A hydrogen atom in an electric field can be treated as two oscillators that share one frequency. Let the field $F$ point along $z$, so that the electron has the extra energy $Fz$. In the coordinates $u^2=r+z$ and $v^2=r-z$ the Schrödinger equation splits into two planar oscillators. Both have the frequency $\omega$, which is tied to the energy by $E=-\omega^2/2$. The field adds a quartic term to each, $+\tfrac12Fu^4$ and $-\tfrac12Fv^4$. Because the nuclear charge is 1, the two oscillator eigenvalues must add up to 2.

Without the field the eigenvalues are $\omega N_1$ and $\omega N_2$. For $m=0$, where $m$ is the angular momentum along the field, $N_1=n+k$ and $N_2=n-k$. Here $k=n_1-n_2$ is the difference between the node counts in $u$ and $v$. The sum rule gives $\omega=1/n$, the ordinary hydrogen level.

**First order.** The quartic terms raise one oscillator and lower the other. The imbalance shifts the energy by $\tfrac32nkF$, which is $600\times10^{-6}$ hartree for $n=5$, $k=4$ at the field used here. This linear term has been subtracted below, leaving something far smaller.

**Second order.** Each oscillator is now lowered, whatever the sign of its quartic term. To keep the sum at 2, $\omega$ must rise, so $E$ falls. The lowering grows roughly as $N^3$. Two equal oscillators give $5^3+5^3=250$, while the most unequal pair gives $9^3+1^3=730$. This effect alone should therefore be nearly three times as deep at the edges as in the centre: the dashed curve.

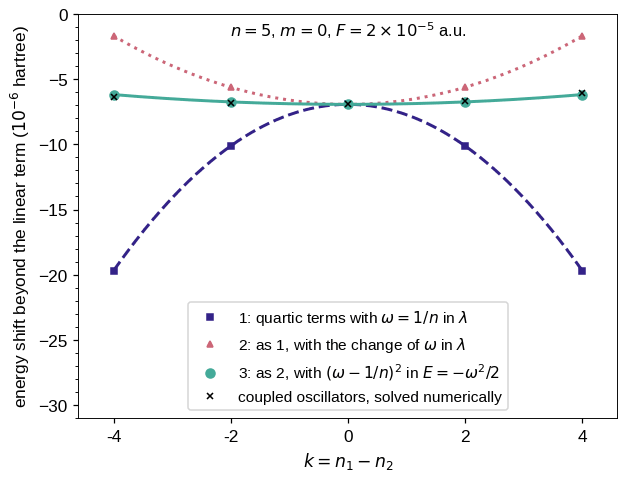

At $k=0$ all the constructions meet. There is no linear shift there, so $\omega$ does not change in first order and nothing needs correcting. Away from the centre, two corrections enter. The dashed and dotted curves are stages of the calculation; only the teal circles are the complete second-order result.

**From dashed to dotted: the frequency responds.** The first-order quartic contribution to the sum rule is proportional to $F/\omega^2$, and the dashed curve holds it at $\omega=1/5$. But at $k=4$ the linear shift changes $\omega$ by

$$\delta\omega=-\tfrac32kn^2F=-0.003,$$

or $-1.5\%$. So $1/\omega^2$ grows by about 3%, and the linear shift grows with it: 3% of 600 is 18 units of the vertical axis. That is the gap between the squares and the triangles at the right edge.

At $k=-4$ the linear shift is downward and $\omega$ rises. The downward shift then becomes 3% weaker, which again means a lift of 18. A correction to a term odd in $k$ has become even in $k$.

**From dotted to teal: the energy is quadratic in the frequency.** So far $E$ has followed $\omega$ along a straight line. The square in $E=-\omega^2/2$ adds

$$-\tfrac12(\delta\omega)^2=-\tfrac12(0.003)^2=-4.5\times10^{-6}\ \text{hartree}$$

at either edge. This is the step down from triangle to circle.

**The balance.** The two corrections together lift the edge by $18-4.5=13.5$ units. Now read how far the dashed curve falls from its centre to its edge, and compare. The two nearly cancel, and the small surplus decides which way the teal curve bends.

In the formula for the second-order energy,

$$-\frac{n^4F^2}{16}\left(17n^2+19+c\,k^2\right)\quad(m=0),$$

the three steps give $c=51$, then $51-72=-21$, then $-21+18=-3$. The flatness of the teal curve is thus a cancellation between large effects. It also has a physical meaning: within this set of states, those with the largest permanent dipoles are slightly *less* polarizable than the one with none.

**The crosses: what second order leaves out.** These come from solving the coupled oscillators numerically, and give the positions of the levels but not their widths against field ionization. Compare each cross with the centre of its circle, from left to right: the offset changes sign. Reversing the field is equivalent to changing $k$ into $-k$, so even powers of $F$ can only produce a pattern symmetric about $k=0$. The tilt must come from odd powers, and with the linear term removed, the first one available is $F^3$.